\section*{Migration entropy from a softening shear modulus}

\subsection*{Problem}

An interstitial oxygen atom diffuses in a model silicon crystal at zero external pressure. The model rests on five premises.

\begin{description}
\item[P1. Sites.] The sites are the midpoints of the nearest-neighbour bonds of a diamond lattice with cubic lattice parameter $a$. Two sites are adjacent if their bonds share a silicon atom. The atom jumps to each adjacent site with the same rate $w$. Jumps are independent of earlier jumps, and all target sites are empty.
\item[P2. Rate.] Classical transition-state theory holds: site and saddle are in thermal equilibrium, and each crossing of the saddle completes a jump. At the site, the motion along the jump path is a classical harmonic mode of frequency $\nu$, which does not depend on temperature and separates from all other motions.
\item[P3. Elastic work.] The surroundings of the atom are an infinite, isotropic, linear elastic medium with isothermal shear modulus $\mu(T)$. Between site and saddle, the surface of a sphere of radius $r_0$ around the atom moves outwards by $u_0$. The lengths $r_0$ and $u_0$ do not depend on temperature.
\item[P4. Remainder.] The migration free energy is the sum of this elastic work $W(T)$ and a remainder $B\ge 0$ that does not depend on temperature.
\item[P5. Modulus.] In the temperature interval considered, the modulus follows a straight line,
\begin{equation}
\mu(T)=\mu_0\left(1-\beta\,\frac{T}{T_m}\right),\qquad
\beta=-\frac{d(\mu/\mu_0)}{d(T/T_m)},
\label{eq:mu}
\end{equation}
with $0<\beta<1$, the melting temperature $T_m$, and $T<T_m$. The constant $\mu_0$ is the value at which this line, extended to $T=0$, meets the axis.
\end{description}

Let $W_0$ be the elastic work evaluated with $\mu_0$. The elastic fraction is defined by
\begin{equation}
\lambda=\frac{W_0}{B+W_0},\qquad 0\le\lambda\le 1 .
\label{eq:lambda}
\end{equation}

Show the following.
\begin{description}
\item[(a)] The diffusion coefficient is $D=a^2w/8$. [4 marks]
\item[(b)] The jump rate is $w=\nu\exp(-G_m/k_BT)$, where $G_m$ is a difference of Gibbs free energies. [3 marks]
\item[(c)] The elastic work is proportional to $\mu$. [4 marks]
\item[(d)] The migration entropy is $S_m=\lambda\beta H_m/T_m$. [4 marks]
\item[(e)] The prefactor $D_0$ contains the factor $\exp(S_m/k_B)$. [2 marks]
\item[(f)] For a curved $\mu(T)$ the result of (d) holds at each temperature if $\mu_0$, $\beta$ and $\lambda$ are taken from the tangent. [4 marks]
\item[(g)] Evaluate $S_m$, $D_0$ and $D$ for the data listed in part (g) of the solution. [4 marks]
\end{description}

\subsection*{Solution (a): from jump rate to diffusion coefficient}

Place a silicon atom at the origin. Its four bonds point along
\begin{equation}
\mathbf e_1=(1,1,1),\quad \mathbf e_2=(1,-1,-1),\quad
\mathbf e_3=(-1,1,-1),\quad \mathbf e_4=(-1,-1,1),
\end{equation}
and its neighbours lie at $(a/4)\mathbf e_i$. The bond midpoints are therefore at $(a/8)\mathbf e_i$.

Let the oxygen atom sit at $(a/8)\mathbf e_1$. Three adjacent sites belong to the silicon atom at the origin, and the jumps to them are
\begin{equation}
\mathbf r=\frac a8(\mathbf e_i-\mathbf e_1),\qquad i=2,3,4 .
\end{equation}
The silicon atom at the other end of the bond, at $(a/4)\mathbf e_1$, has its bonds along $-\mathbf e_i$. The jumps to its three other midpoints are
\begin{equation}
\mathbf r=\frac a4\mathbf e_1-\frac a8\mathbf e_i-\frac a8\mathbf e_1
=-\frac a8(\mathbf e_i-\mathbf e_1),\qquad i=2,3,4 .
\end{equation}
There are thus six jumps, in three opposite pairs. Each difference $\mathbf e_i-\mathbf e_1$ has two components of magnitude 2 and one zero component, so every jump has the squared length
\begin{equation}
d^2=\frac{a^2}{64}\,(4+4)=\frac{a^2}{8}.
\end{equation}
The rotations of the tetrahedron carry $\mathbf e_1$ into the other bond directions, so the same holds for every site.

After $n$ jumps the displacement $\mathbf R$ satisfies
\begin{equation}
R^2=\sum_{j=1}^{n} r_j^2+2\sum_{i<j}\mathbf r_i\cdot\mathbf r_j .
\end{equation}
Given the path before jump $j$, the mean of $\mathbf r_j$ is zero, because the six jumps have equal rates and cancel in pairs. Each cross term therefore has zero mean. In a time $t$ the mean number of jumps is $6wt$, which gives
\begin{equation}
\langle R^2\rangle=6wt\,d^2 .
\end{equation}
In a cubic crystal the diffusion tensor is isotropic, so $\langle R^2\rangle=6Dt$ for starting sites spread equally over the four bond directions. Comparison gives
\begin{equation}
D=w\,d^2=\frac{a^2}{8}\,w .
\label{eq:D}
\end{equation}

\subsection*{Solution (b): the rate and its free energy}

Let $Z$ be the constant-pressure partition function of the crystal with the atom at the site. Let $Z^{\ddagger}$ be that of the crystal with the atom at one given saddle, with the motion along the path left out. Transition-state theory gives the rate across this saddle as
\begin{equation}
w=\frac{k_BT}{h}\,\frac{Z^{\ddagger}}{Z}.
\label{eq:tst}
\end{equation}
By P2 the site function factorises, $Z=zZ'$, where $z$ belongs to the mode along the path. With the effective mass $m$ of this mode, its coordinate $x$ and its momentum $p$,
\begin{equation}
z=\frac1h\int_{-\infty}^{\infty}\!dp\,e^{-p^2/2mk_BT}
\int_{-\infty}^{\infty}\!dx\,e^{-2\pi^2m\nu^2x^2/k_BT}.
\end{equation}
The two Gaussian integrals are $\sqrt{2\pi mk_BT}$ and $\sqrt{k_BT/(2\pi m\nu^2)}$. Their product is $k_BT/\nu$, so
\begin{equation}
z=\frac{k_BT}{h\nu}.
\end{equation}
Insertion into \eqref{eq:tst} cancels $k_BT/h$:
\begin{equation}
w=\nu\,\frac{Z^{\ddagger}}{Z'}=\nu\,e^{-G_m/k_BT},\qquad
G_m=-k_BT\ln Z^{\ddagger}-\left(-k_BT\ln Z'\right).
\label{eq:w}
\end{equation}
Both terms of $G_m$ are Gibbs free energies at the same temperature and pressure, and both leave out the mode along the path. The standard relations therefore apply to their difference:
\begin{equation}
S_m=-\left(\frac{\partial G_m}{\partial T}\right)_{p},\qquad H_m=G_m+TS_m .
\label{eq:thermo}
\end{equation}
With this convention $S_m$ contains no contribution from the mode whose frequency is $\nu$.

\subsection*{Solution (c): elastic work and shear modulus}

The displacement around the sphere is radial, $u(r)$. Without body forces, equilibrium of an isotropic medium requires
\begin{equation}
\frac{d}{dr}\left[\frac1{r^2}\frac{d(r^2u)}{dr}\right]=0 .
\end{equation}
Two integrations give $u=Ar+C/r^2$. The displacement must vanish at infinity, so $A=0$. The condition $u(r_0)=u_0$ fixes $C=u_0r_0^2$:
\begin{equation}
u(r)=\frac{u_0r_0^2}{r^2}.
\end{equation}
The radial strain and the two tangential strains are
\begin{equation}
e_{rr}=\frac{du}{dr}=-\frac{2u_0r_0^2}{r^3},\qquad
e_{\theta\theta}=e_{\phi\phi}=\frac ur=\frac{u_0r_0^2}{r^3}.
\end{equation}
Their sum is zero. The medium outside the sphere is sheared without a change of density, and the bulk modulus drops out of the energy density, which becomes
\begin{equation}
\mu\left(e_{rr}^2+e_{\theta\theta}^2+e_{\phi\phi}^2\right)=\frac{6\mu u_0^2r_0^4}{r^6}.
\end{equation}
Integration over the volume outside the sphere yields
\begin{equation}
W=\int_{r_0}^{\infty}4\pi r^2\,\frac{6\mu u_0^2r_0^4}{r^6}\,dr
=24\pi\mu u_0^2r_0^4\,\frac1{3r_0^3}=8\pi\mu r_0u_0^2 .
\label{eq:W}
\end{equation}

The work done at the surface of the sphere gives the same value. The radial stress at $r_0$ has magnitude $2\mu|e_{rr}|=4\mu u_0/r_0$. It grows linearly with the displacement, so the work is
\begin{equation}
\frac12\,(4\pi r_0^2)\,\frac{4\mu u_0}{r_0}\,u_0=8\pi\mu r_0u_0^2 .
\end{equation}

At constant temperature and zero pressure, reversible work equals the change of Gibbs free energy. Hence $W$ is a contribution to $G_m$. Since $r_0$ and $u_0$ do not depend on temperature, the whole temperature dependence of $W$ is that of the modulus:
\begin{equation}
W(T)=K\mu(T),\qquad K=8\pi r_0u_0^2,\qquad W_0=K\mu_0 .
\label{eq:K}
\end{equation}

\subsection*{Solution (d): the migration entropy}

Write $G_0=B+W_0$. Definition \eqref{eq:lambda} gives $W_0=\lambda G_0$ and $B=(1-\lambda)G_0$. With P4 and \eqref{eq:K},
\begin{equation}
G_m(T)=(1-\lambda)G_0+\lambda G_0\,\frac{\mu(T)}{\mu_0}.
\label{eq:G}
\end{equation}
The straight line \eqref{eq:mu} turns this into
\begin{equation}
G_m(T)=G_0\left(1-\lambda\beta\,\frac{T}{T_m}\right).
\label{eq:Glin}
\end{equation}
The derivative in \eqref{eq:thermo} is taken at constant pressure, and $G_0$, $\lambda$ and $\beta$ are constants:
\begin{equation}
S_m=\frac{\lambda\beta G_0}{T_m}.
\end{equation}
The enthalpy follows from the second relation in \eqref{eq:thermo}:
\begin{equation}
H_m=G_0\left(1-\lambda\beta\frac{T}{T_m}\right)+T\,\frac{\lambda\beta G_0}{T_m}=G_0 .
\end{equation}
The two terms linear in $T$ cancel. The migration enthalpy is therefore constant in the interval and equals the intercept $G_0$. Replacing $G_0$ by $H_m$ gives Zener's estimate,
\begin{equation}
\boxed{\,S_m=\lambda\beta\,\frac{H_m}{T_m}\,}
\label{eq:zener}
\end{equation}

\textbf{Sign.} A modulus that falls with temperature has $\beta>0$. The barrier $G_m$ then falls with temperature if $\lambda>0$, and the migration entropy is positive.

\textbf{Role of $T_m$.} By \eqref{eq:mu}, $\beta/T_m=-(d\mu/dT)/\mu_0$. The melting temperature sets the scale of $\beta$ and cancels from \eqref{eq:zener} when the slope $d\mu/dT$ is given directly.

\textbf{Meaning of $\lambda$.} The fraction $\lambda$ refers to the intercepts. At temperature $T$ the elastic share of the free energy is
\begin{equation}
\frac{W(T)}{G_m(T)}=\lambda\,\frac{1-\beta T/T_m}{1-\lambda\beta T/T_m}.
\label{eq:share}
\end{equation}
For $0<\lambda<1$ and $T>0$ the numerator is smaller than the denominator, so this share is below $\lambda$. If the share is to equal $\lambda$ at some $T>0$, equation \eqref{eq:share} requires $\lambda(1-\lambda)=0$. A free energy that is proportional to $\mu$ as a whole thus belongs to $\lambda=1$ and has $S_m=\beta H_m/T_m$.

\subsection*{Solution (e): the prefactor}

Insert $G_m=H_m-TS_m$ into \eqref{eq:w} and the rate into \eqref{eq:D}:
\begin{equation}
D=\frac{a^2\nu}{8}\,e^{S_m/k_B}\,e^{-H_m/k_BT}.
\end{equation}
Since $H_m$ and $S_m$ are constant in the interval, this is an Arrhenius law $D=D_0e^{-H_m/k_BT}$ with
\begin{equation}
D_0=\frac{a^2\nu}{8}\,e^{S_m/k_B}
=\frac{a^2\nu}{8}\exp\left(\frac{\lambda\beta H_m}{k_BT_m}\right).
\label{eq:D0}
\end{equation}
Compared with a model of equal $a$, $\nu$ and $H_m$ but $S_m=0$, the prefactor is raised by $e^{S_m/k_B}$. The exponential that accompanies this $D_0$ contains $H_m$. Putting $G_m(T)$ there instead would multiply $D$ by a second factor $e^{S_m/k_B}$ and count the entropy twice.

\subsection*{Solution (f): a curved modulus}

Replace P5 by a smooth function $\mu(T)$ and keep P1 to P4. Choose a temperature $T$, write $\mu'=d\mu/dT$ at this temperature, and describe the tangent there by
\begin{equation}
\mu_0=\mu-T\mu',\qquad \beta=-\frac{T_m\mu'}{\mu_0},\qquad
\lambda=\frac{K\mu_0}{B+K\mu_0},
\label{eq:tangent}
\end{equation}
with $\mu_0>0$. From $G_m=B+K\mu$ and \eqref{eq:thermo},
\begin{equation}
S_m=-K\mu',\qquad H_m=B+K(\mu-T\mu')=B+K\mu_0 .
\end{equation}
The product of the quantities in \eqref{eq:tangent} with this enthalpy is
\begin{equation}
\lambda\beta\,\frac{H_m}{T_m}
=\frac{K\mu_0}{B+K\mu_0}\left(-\frac{\mu'}{\mu_0}\right)(B+K\mu_0)
=-K\mu'=S_m .
\end{equation}
Equation \eqref{eq:zener} thus holds at the chosen temperature. The slope of an Arrhenius plot at this temperature follows from $\ln D=\ln(a^2\nu/8)-G_m/k_BT$:
\begin{equation}
\frac{d\ln D}{d(1/T)}=-\frac1{k_B}\left(G_m-T\frac{dG_m}{dT}\right)=-\frac{H_m}{k_B}.
\end{equation}
The tangent to the plot, extended to $1/T=0$, has the intercept
\begin{equation}
\ln D+\frac{H_m}{k_BT}=\ln\frac{a^2\nu}{8}+\frac{S_m}{k_B}.
\end{equation}
The prefactor read from the tangent is therefore $D_0$ of \eqref{eq:D0}, with the values of $S_m$ and $H_m$ at that temperature.

\subsection*{Solution (g): oxygen in the model silicon crystal}

The frequency $\nu$ is assumed to equal the Debye frequency $k_B\theta_D/h$ of silicon. The Debye temperature is a compiled value (R\aa sander 2015). The other parameters of the model are assumed, as marked.

\begin{center}
\begin{tabular}{lll}
Quantity & Value & Status\\
\hline
Debye temperature $\theta_D$ & 645 K & compiled\\
Lattice parameter $a$ & 0.54 nm & assumed\\
Migration enthalpy $H_m$ & 2.5 eV & assumed\\
Melting temperature $T_m$ & 1700 K & assumed\\
Elastic fraction $\lambda$ & 0.5 & assumed\\
Modulus slope $\beta$ & 0.1 & assumed\\
Anneal temperature $T$ & 1300 K & given\\
Anneal time $t$ & 3600 s & given\\
\end{tabular}
\end{center}

\textbf{Entropy.} Equation \eqref{eq:zener} gives $S_m=$ 7.35 × 10⁻⁵ eV/K, which is 0.853 $k_B$. The factor $e^{S_m/k_B}$ is 2.35.

\textbf{Prefactor.} The frequency is $\nu=$ 1.34 × 10¹³ s$^{-1}$. Without the entropy factor the prefactor is $a^2\nu/8=$ 0.00490 cm$^2$/s. With it, equation \eqref{eq:D0} gives $D_0=$ 0.0115 cm$^2$/s.

\textbf{Diffusion coefficient.} At the anneal temperature, $D=D_0e^{-H_m/k_BT}=$ 2.34 × 10⁻¹² cm$^2$/s. The path through the free energy gives the same number: equation \eqref{eq:Glin} yields $G_m=$ 2.404 eV, and $(a^2\nu/8)\,e^{-G_m/k_BT}$ is 2.34 × 10⁻¹² cm$^2$/s.

\textbf{Displacement.} The root-mean-square displacement during the anneal is $\sqrt{6Dt}=$ 2.25 $\mu$m. For $S_m=0$ and the same $H_m$ it would be 1.47 $\mu$m, smaller by the factor $e^{S_m/2k_B}$.

\textbf{Bounds.} Since $0\le\lambda\le1$ and $\beta>0$, the factor $e^{S_m/k_B}$ lies between 1 and $e^{\beta H_m/k_BT_m}$. With the listed $\beta$, $H_m$ and $T_m$ the upper bound is 5.51. These results belong to the model defined by P1 to P5 and the table.

The factor $e^{S_m/k_B}$ is plotted against the elastic fraction $\lambda$ for three modulus slopes $\beta$, with $H_m=$ 2.5 eV and $T_m=$ 1700 K held fixed. All curves start at 1 for $\lambda=0$ and rise to their upper bounds $e^{\beta H_m/k_BT_m}$ at $\lambda=1$, more steeply for larger $\beta$.

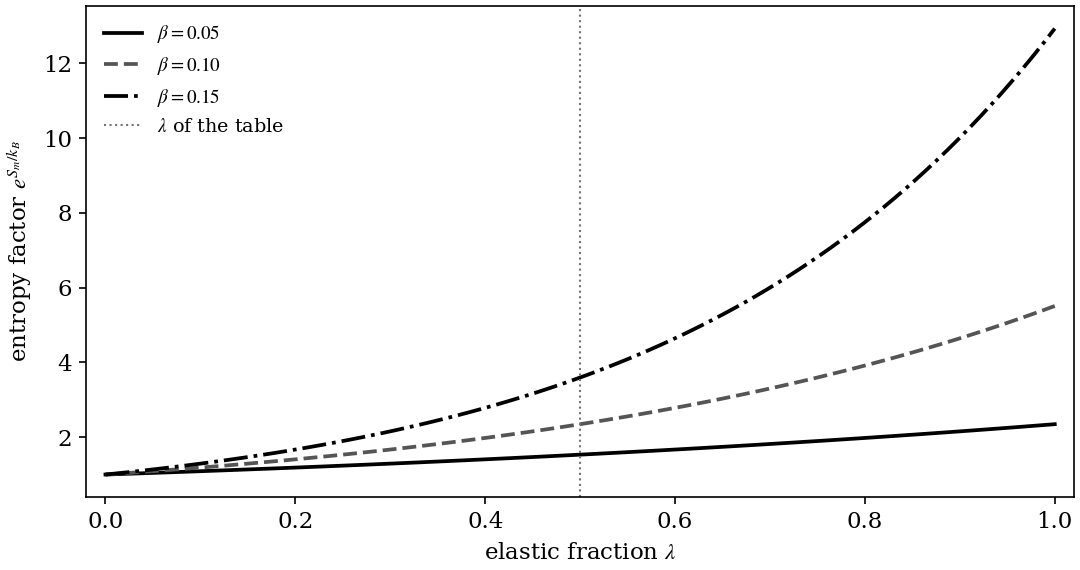

